\section*{The sign in the cellular boundary conditions}

The cellular method solves the Schr\"odinger equation of a crystal in a single cell, with two conditions that connect opposite faces. The first derivation below is \textbf{wrong}: it loses a minus sign in these conditions and concludes that the bottom of the band lies at the level of the free atom. The corrected conditions lead to the spherical Wigner--Seitz condition and to the size of the error.

\section{Cell, potential and conventions}

The setting is a model of sodium: a body-centred cubic lattice with the given cube edge $a=4.23$~\AA, one ion per site and one valence electron per ion. The Wigner--Seitz cell is the set of points nearer to the ion at the origin than to any other ion. It is a truncated octahedron of volume $\Omega=a^3/2$ and edge length $a/\sqrt8$. Eight regular hexagons bisect the lattice vectors $(a/2)(\pm1,\pm1,\pm1)$, and six squares bisect the vectors of type $a(1,0,0)$. The distances from the origin to a hexagon, a square and a vertex are
\begin{equation}
d_6=\frac{\sqrt3\,a}{4},\qquad d_4=\frac a2,\qquad r_v=\frac{\sqrt5\,a}{4}.
\end{equation}
The sphere of equal volume has the radius $r_s$, with
\begin{equation}\label{rs}
\frac{4\pi}{3}r_s^3=\Omega .
\end{equation}
In units of the Bohr radius $a_0$, these lengths are $d_6=3.46$, $d_4=4.00$, $r_v=4.47$ and $r_s=3.94$.

The faces form conjugate pairs. If $\mathbf T$ is one of the 14 lattice vectors just listed, the face $F$ in the plane $\mathbf r\cdot\mathbf T=-T^2/2$ is carried by $\mathbf T$ onto the opposite face $F'$. A point $\mathbf r$ of $F$ and its conjugate point $\mathbf r'=\mathbf r+\mathbf T$ are equally far from the ion:
\begin{equation}\label{equal}
|\mathbf r'|^2=r^2+2\,\mathbf r\cdot\mathbf T+T^2=r^2 .
\end{equation}
We write $\mathbf n$ and $\mathbf n'$ for the \emph{outward} unit normals of $F$ and $F'$, and $\partial_n=\mathbf n\cdot\nabla$, $\partial_{n'}=\mathbf n'\cdot\nabla$ for the outward derivatives.

An electron of mass $m$ has the Hamiltonian $H=-\hbar^2\nabla^2/2m+V$. Within each cell we take $V$ to be the potential of that cell's ion, with no contribution from other cells:
\begin{equation}\label{pot}
V(r)=E_h\left[\frac{\lambda(\lambda+1)}{2x^2}-\frac1x\right],\qquad x=\frac r{a_0},
\end{equation}
where $E_h=\hbar^2/ma_0^2$ is the Hartree energy. The second term is the attraction of a singly charged ion. The first is a repulsive core with the assumed parameter $\lambda=0.6$, so all energies below are the model's and not measured properties of sodium. Their zero is the potential of the isolated ion at infinity. By \eqref{equal}, $V$ is continuous across the faces.

A spherically symmetric solution $R(r)$ obeys
\begin{equation}\label{rad}
\frac{d}{dr}\left(r^2\frac{dR}{dr}\right)=\frac{2m}{\hbar^2}\,r^2\,(V-E)\,R .
\end{equation}
This is the radial equation of hydrogen with $\lambda$ in place of the angular momentum. For $E=-E_h/2\nu^2$ with any $\nu>0$, the solution that is square integrable at the origin is
\begin{equation}\label{sol}
R(r;\nu)=x^\lambda e^{-x/\nu}M(A,B,2x/\nu),
\end{equation}
where $A=\lambda+1-\nu$, $B=2\lambda+2$, and $M(A,B,z)=1+Az/B+\dots$ is Kummer's confluent hypergeometric function. For $\nu\le\lambda+1$ no term of this series is negative, so $R$ has no node. At $\nu=\lambda+1$ the series reduces to 1 and gives the ground state of the free model atom:
\begin{equation}\label{atom}
R_{\rm at}=x^\lambda e^{-x/(\lambda+1)},\qquad E_{\rm at}=-\frac{E_h}{2(\lambda+1)^2}.
\end{equation}

We seek the bottom of the band, $E_\Gamma$. For a real periodic potential bounded from below, the ground-state theorem says that the lowest state $\psi_\Gamma$ has wave vector $\mathbf k=0$, is nondegenerate, and can be chosen positive (here, away from the ion sites). It therefore has the full symmetry of the cube.

\section{The wrong attempt}

\textbf{This section contains a faulty step, and its result is wrong.}

\emph{Step 1.} Bloch's theorem relates the values at conjugate points:
\begin{equation}\label{value}
\psi(\mathbf r+\mathbf T)=e^{i\mathbf k\cdot\mathbf T}\psi(\mathbf r).
\end{equation}

\emph{Step 2.} The theorem holds throughout the crystal and the phase does not depend on position, so differentiation gives
\begin{equation}\label{grad}
\nabla\psi(\mathbf r+\mathbf T)=e^{i\mathbf k\cdot\mathbf T}\nabla\psi(\mathbf r).
\end{equation}

\emph{Step 3.} The normal derivative is a component of the gradient, so the attempt gives it the same phase:
\begin{equation}\label{bad}
\partial_{n'}\psi(\mathbf r')=+\,e^{i\mathbf k\cdot\mathbf T}\,\partial_n\psi(\mathbf r)\qquad\text{(wrong)}.
\end{equation}

\emph{Step 4.} At $\mathbf k=0$ the phase is 1. Try the atomic function, $\psi=R_{\rm at}(r)$, which solves the differential equation inside the cell. It meets \eqref{value}, because conjugate points have the same radius. Both faces lie at the distance $d=T/2$ from the origin, so any spherical function has
\begin{equation}\label{sph}
\partial_{n'}R(\mathbf r')=\frac dr\,\frac{dR}{dr}=\partial_nR(\mathbf r).
\end{equation}
The atomic function thus meets \eqref{bad} as well, at every point of all 14 faces.

\emph{Step 5.} This function solves the equation, satisfies both conditions and has no node. The attempt identifies it with the lowest state of the crystal and concludes
\begin{equation}\label{badE}
E_\Gamma=E_{\rm at}=-5.31\ \text{eV}\qquad\text{(wrong)},
\end{equation}
whatever the lattice constant.

\section{The symptom}

\textbf{The boundary conditions have selected no energy.} Step 4 used the spherical symmetry of $R_{\rm at}$ and nothing else about it. Every function $R(r;\nu)$ of \eqref{sol} passes the same two checks, and every one with $\nu\le\lambda+1$ is nodeless. Step 5 would therefore make each energy below $E_{\rm at}$ the ground state with equal right.

Some of these energies are impossible. The potential \eqref{pot} has its minimum at $x=\lambda(\lambda+1)$, where
\begin{equation}
V_{\min}=-\frac{E_h}{2\lambda(\lambda+1)}=-14.2\ \text{eV}.
\end{equation}
The mean kinetic energy of a Bloch state cannot be negative, so no state of the crystal lies below $V_{\min}$. Yet the choice $\nu=1/2$ passes Step 4 with $E=-2E_h=-54.4$~eV.

\textbf{The wave function has a kink.} Repeat $R_{\rm at}$ in every cell and cross a face along its outward normal. The slope is $\partial_nR_{\rm at}$ just before the face and $-\partial_nR_{\rm at}$ just after it, because the function then rises toward the neighbouring ion. Integrating the Schr\"odinger equation across the face shows that a sheet potential $g\,\delta(s)$, with $s$ the distance from the face, makes the slope jump by $2mg\psi/\hbar^2$. The jump $-2\,\partial_nR_{\rm at}$ therefore requires
\begin{equation}
g=-\frac{\hbar^2}{m}\,\frac{\partial_nR_{\rm at}}{R_{\rm at}} .
\end{equation}
At the centre of a hexagon this is $g=6.50$~eV\,\AA. The attempt has solved a crystal with repulsive sheets between its cells, and the potential \eqref{pot} contains no such sheets.

\section{The faulty line}

Steps 1 and 2 are correct, and the fault is in \eqref{bad}. To take a component of the vector equation \eqref{grad}, we must project both sides on the \emph{same} vector. Projection on $\mathbf n'$ gives
\begin{equation}\label{proj}
\mathbf n'\cdot\nabla\psi(\mathbf r')=e^{i\mathbf k\cdot\mathbf T}\,\mathbf n'\cdot\nabla\psi(\mathbf r).
\end{equation}
On the face $F$, however, $\mathbf n'$ points into the cell. The outward normals are opposite:
\begin{equation}\label{normals}
\mathbf n'=\frac{\mathbf T}{T},\qquad \mathbf n=-\frac{\mathbf T}{T}=-\mathbf n' .
\end{equation}
Step 3 replaced $\mathbf n'$ by $\mathbf n$ on the right of \eqref{proj} and dropped the minus sign.

A plane wave isolates the fault. For $V=0$ the function $\psi=e^{i\mathbf k\cdot\mathbf r}$ is a Bloch state and must satisfy any valid cell condition. Inserted in \eqref{bad}, it leaves the residual
\begin{equation}
\partial_{n'}\psi(\mathbf r')-e^{i\mathbf k\cdot\mathbf T}\partial_n\psi(\mathbf r)=2i\,(\mathbf k\cdot\mathbf n')\,e^{i\mathbf k\cdot\mathbf r'} .
\end{equation}
The residual vanishes at $\mathbf k=0$, so a constant function cannot detect the slip. A plane-wave check of a periodic solver needs $\mathbf k\cdot\mathbf T\ne0$ for the pair of faces under test.

\section{The mended derivation}

\subsection{Conditions on conjugate faces}

Since $V$ is finite on the faces, $\psi$ and $\nabla\psi$ are continuous there, and \eqref{value} and \eqref{grad} apply to their limits from inside the cell. Combining \eqref{proj} with \eqref{normals} gives the cellular boundary conditions
\begin{equation}\label{good}
\boxed{\begin{aligned}
\psi(\mathbf r+\mathbf T)&=e^{i\mathbf k\cdot\mathbf T}\,\psi(\mathbf r),\\
\partial_{n'}\psi(\mathbf r+\mathbf T)&=-\,e^{i\mathbf k\cdot\mathbf T}\,\partial_n\psi(\mathbf r).
\end{aligned}}
\end{equation}
Conversely, a solution in the cell that obeys \eqref{good} can be continued to the other cells with the Bloch phase. Its value and slope then match at every face, so it solves the equation of the crystal.

The minus sign also makes $H$ Hermitian. Green's identity for two functions in the cell reads
\begin{equation}\label{green}
\int\left[\phi^*H\psi-(H\phi)^*\psi\right]d^3r
=-\frac{\hbar^2}{2m}\oint\left[\phi^*\partial_n\psi-\psi\,\partial_n\phi^*\right]dS ,
\end{equation}
where $\partial_n$ is the outward derivative on each face. Let both functions obey \eqref{good} with the same $\mathbf k$. The phases cancel in each product, the surface integrand at $\mathbf r'$ is minus that at $\mathbf r$, and the faces cancel in pairs. For $\phi=\psi$ this says that the probability current leaving through one face enters through its conjugate. With \eqref{bad} the two faces add instead. The operator is then not Hermitian, and the ground-state theorem invoked in Step 5 does not apply to it.

\subsection{The fully symmetric state}

At $\mathbf k=0$ the second condition becomes
\begin{equation}\label{odd}
\partial_{n'}\psi_\Gamma(\mathbf r')=-\,\partial_n\psi_\Gamma(\mathbf r).
\end{equation}

\emph{Square faces.} Write $\mathbf r=(r_1,r_2,r_3)$ and take $\mathbf T=a(1,0,0)$. The reflection $r_1\to-r_1$ is a symmetry of the cube. It carries $\mathbf r$ into $\mathbf r'$ and $\mathbf n$ into $\mathbf n'$, so
\begin{equation}\label{even}
\partial_{n'}\psi_\Gamma(\mathbf r')=+\,\partial_n\psi_\Gamma(\mathbf r).
\end{equation}
Equations \eqref{odd} and \eqref{even} together force $\partial_n\psi_\Gamma=0$ at every point of a square face. This reflection followed by $\mathbf T$ is the reflection in the face $F'$ itself: the normal derivative vanishes on a face that is a mirror plane of the crystal. At $\mathbf k=0$ the faulty condition \eqref{bad} repeats \eqref{even}, which is why it added no information.

\emph{Hexagonal faces.} A plane perpendicular to a body diagonal is not a mirror plane of the cube, so we use inversion. It carries $\mathbf r$ on $F$ into $-\mathbf r$ on $F'$ and gives $\partial_{n'}\psi_\Gamma(-\mathbf r)=\partial_n\psi_\Gamma(\mathbf r)$. With \eqref{odd},
\begin{equation}
\partial_{n'}\psi_\Gamma(\mathbf r+\mathbf T)=-\,\partial_{n'}\psi_\Gamma(-\mathbf r).
\end{equation}
These two points of $F'$ lie symmetrically about its centre $\mathbf T/2$. The normal derivative therefore vanishes at the centre of each hexagon and has zero mean over it.

Symmetry does not force it to vanish over the whole hexagon. With $c_j=\cos(2\pi r_j/a)$, the function $f=c_1c_2+c_2c_3+c_3c_1$ has the periodicity of the lattice and the full cubic symmetry. On the face $r_1+r_2+r_3=3a/4$ its outward derivative is
\begin{equation}
\partial_nf=\frac{2\pi}{\sqrt3\,a}\,(c_1+c_2+c_3),
\end{equation}
and the bracket equals $\sqrt2-1$ at the edge midpoint $(a/8)(4,1,1)$. The pointwise condition thus holds on the squares, which make up 22.4\% of the surface, while the condition of zero mean holds on all 14 faces.

\subsection{From the cell to the sphere}

The spherical approximation adds two premises. The cell is replaced by the sphere \eqref{rs}, which preserves the volume per electron. Points of this sphere with opposite normals, $\mathbf r$ and $-\mathbf r$, are taken as conjugate. The outward derivative is now $\partial/\partial r$, and at $\mathbf k=0$ the conditions \eqref{good} require equal values and opposite radial derivatives at opposite points.

A partial wave $R_l(r)Y_{lm}(\hat{\mathbf r})$ has an angular factor that changes by $(-1)^l$ under inversion. The two conditions become
\begin{equation}\label{parity}
\left[1-(-1)^l\right]R_l(r_s)=0,\qquad
\left[1+(-1)^l\right]\frac{dR_l}{dr}\bigg|_{r_s}=0 .
\end{equation}
Odd waves must vanish at the surface, and even waves must have zero slope. The nodeless state has $l=0$ and obeys the Wigner--Seitz condition
\begin{equation}\label{ws}
\boxed{\ \frac{dR_0}{dr}\bigg|_{r=r_s}=0,\qquad \frac{4\pi}{3}r_s^3=\Omega .\ }
\end{equation}
This is the condition of zero mean normal derivative, applied to a function whose normal derivative is the same all over the surface. With the wrong sign, the second bracket in \eqref{parity} would be $1-(-1)^l$, and the condition for $l=0$ would read $0=0$.

\section{The size of the error}

\subsection{In the sphere}

Differentiate \eqref{sol}, using $dM(A,B,z)/dz=(A/B)M(A+1,B+1,z)$. The slope vanishes at the radius $r=xa_0$ when
\begin{equation}\label{root}
\left(\frac\lambda x-\frac1\nu\right)M\!\left(A,B,\frac{2x}\nu\right)
+\frac{2A}{\nu B}\,M\!\left(A+1,B+1,\frac{2x}\nu\right)=0 .
\end{equation}
At $x_s=r_s/a_0$ this equation has the root $\nu_0=1.298$. It is smaller than $\lambda+1$, so $R_0=R(r;\nu_0)$ is nodeless and is the lowest state of the sphere. Its energy and the error of \eqref{badE} are
\begin{equation}
E_0=-\frac{E_h}{2\nu_0^2}=-8.08\ \text{eV},\qquad
E_{\rm at}-E_0=2.76\ \text{eV}.
\end{equation}
The wrong attempt misses the whole lowering of the band bottom below the atomic level.

The error can be traced to the slope that the attempt left at the surface. Apply \eqref{green} in the sphere with $\phi=R_0$ and $\psi=R_{\rm at}$, and use \eqref{ws}:
\begin{equation}\label{shift}
E_{\rm at}-E_0=-\frac{\hbar^2}{2m}\,
\frac{r_s^2\,R_0(r_s)\,(dR_{\rm at}/dr)_{r_s}}{\int_0^{r_s}R_0R_{\rm at}\,r^2\,dr}.
\end{equation}
The atomic function is falling at $r_s$, with the logarithmic derivative $-0.473/a_0$, so the right side is positive. Evaluating the integral gives 2.76~eV again.

The charge distribution is wrong too. The density at the surface divided by its mean over the sphere is
\begin{equation}
\eta=\frac{r_s^3\,R(r_s)^2}{3\int_0^{r_s}R^2r^2\,dr}.
\end{equation}
The correct state has $\eta=0.83$, whereas the atomic function has $\eta=0.37$ and so puts too little charge at the cell boundary.

\subsection{A check that uses no normals}

The Rayleigh--Ritz method minimises the ratio of $\int[(\hbar^2/2m)(dR/dr)^2+VR^2]\,r^2dr$ to $\int R^2r^2dr$ over the sphere. If $R(r_s)$ is left free, integration by parts produces a boundary term proportional to $(dR/dr)\,\delta R$ at $r_s$, so the minimising function obeys \eqref{ws} without its being imposed. In the basis $(r/r_s)^{\lambda+j}$, $j=0,\dots,5$, the Hamiltonian and overlap matrices, with the common factor $r_s^3$ removed, are
\begin{equation}
\frac{H_{ij}}{E_h}=\frac{(\lambda+i)(\lambda+j)+\lambda(\lambda+1)}{2x_s^2\,(p+1)}-\frac1{x_s(p+2)},\qquad
S_{ij}=\frac1{p+3},
\end{equation}
where $p=2\lambda+i+j$. The lowest root of $\det(H-ES)=0$ is −8.079~eV, in agreement with $E_0=-8.079$~eV from \eqref{root}.

\subsection{In the truncated octahedron}

The error can be bounded without replacing the cell by a sphere. Apply \eqref{green} to the polyhedron with $\phi=\psi_\Gamma$ and with $\psi=R$, a nodeless spherical solution of energy $E$. The term $R\,\partial_n\psi_\Gamma$ cancels between conjugate faces by \eqref{equal} and \eqref{odd}, leaving
\begin{equation}\label{bound}
(E-E_\Gamma)\int\psi_\Gamma R\,d^3r=-\frac{\hbar^2}{2m}\oint\psi_\Gamma\,\partial_nR\,dS .
\end{equation}
Both functions are positive, and by \eqref{sph} $\partial_nR$ has the sign of $dR/dr$. The surface spans the radii $d_6\le r\le r_v$. If $R$ rises throughout this interval, then $E<E_\Gamma$; if it falls throughout, then $E>E_\Gamma$.

Let $E_N(\rho)$ be the energy of the nodeless solution with zero slope at the radius $\rho$. Equation \eqref{root} gives:

\begin{center}
\begin{tabular}{lccc}
Sphere & $\rho/a_0$ & $E_N$ (eV) & $E_{\rm at}-E_N$ (eV)\\
\hline
Inscribed, $d_6$ & 3.46 & $-8.74$ & 3.42\\
Equal volume, $r_s$ & 3.94 & $-8.08$ & 2.76\\
Circumscribed, $r_v$ & 4.47 & $-7.46$ & 2.15
\end{tabular}
\end{center}

The potential increases over the interval, starting from $V(d_6)=-6.77$~eV, which is above all three energies. By \eqref{rad}, $r^2\,dR/dr$ then increases over the interval for each of these solutions. The solution with zero slope at $d_6$ consequently rises up to $r_v$, and the one with zero slope at $r_v$ falls from $d_6$ onward. Equation \eqref{bound} gives
\begin{equation}
E_N(d_6)<E_\Gamma<E_N(r_v).
\end{equation}

In this model, replacing the truncated octahedron by the sphere therefore changes the band bottom by at most 0.66~eV. The wrong attempt, with its choice of the atomic function, makes a larger error: its result \eqref{badE} is too high by between 2.15 and 3.42~eV in the truncated octahedron, and by 2.76~eV in the Wigner--Seitz sphere.

The gap between the zero-slope energy $E_N(\rho)$ and the constant $E_{\rm at}$ of the wrong attempt closes only as the sphere becomes large, that is, as the atoms move apart. The figure shows both against the radius $\rho$ for $\lambda=0.6$, with $d_6$, $r_s$ and $r_v$ marked for $a=4.23$~\AA. At $r_s$ the gap is 2.76~eV, and the values of $E_N$ at $d_6$ and $r_v$, which enclose $E_\Gamma$, both lie well below the atomic level.

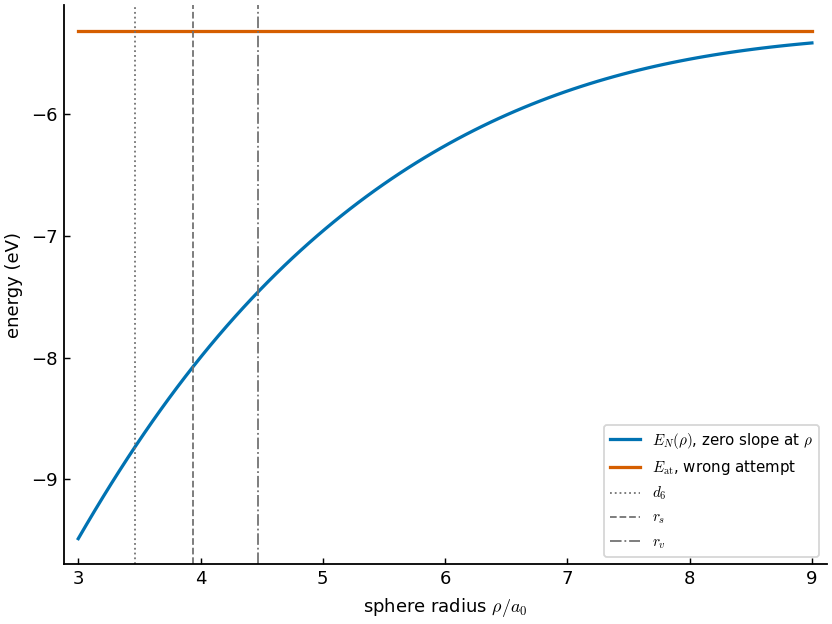

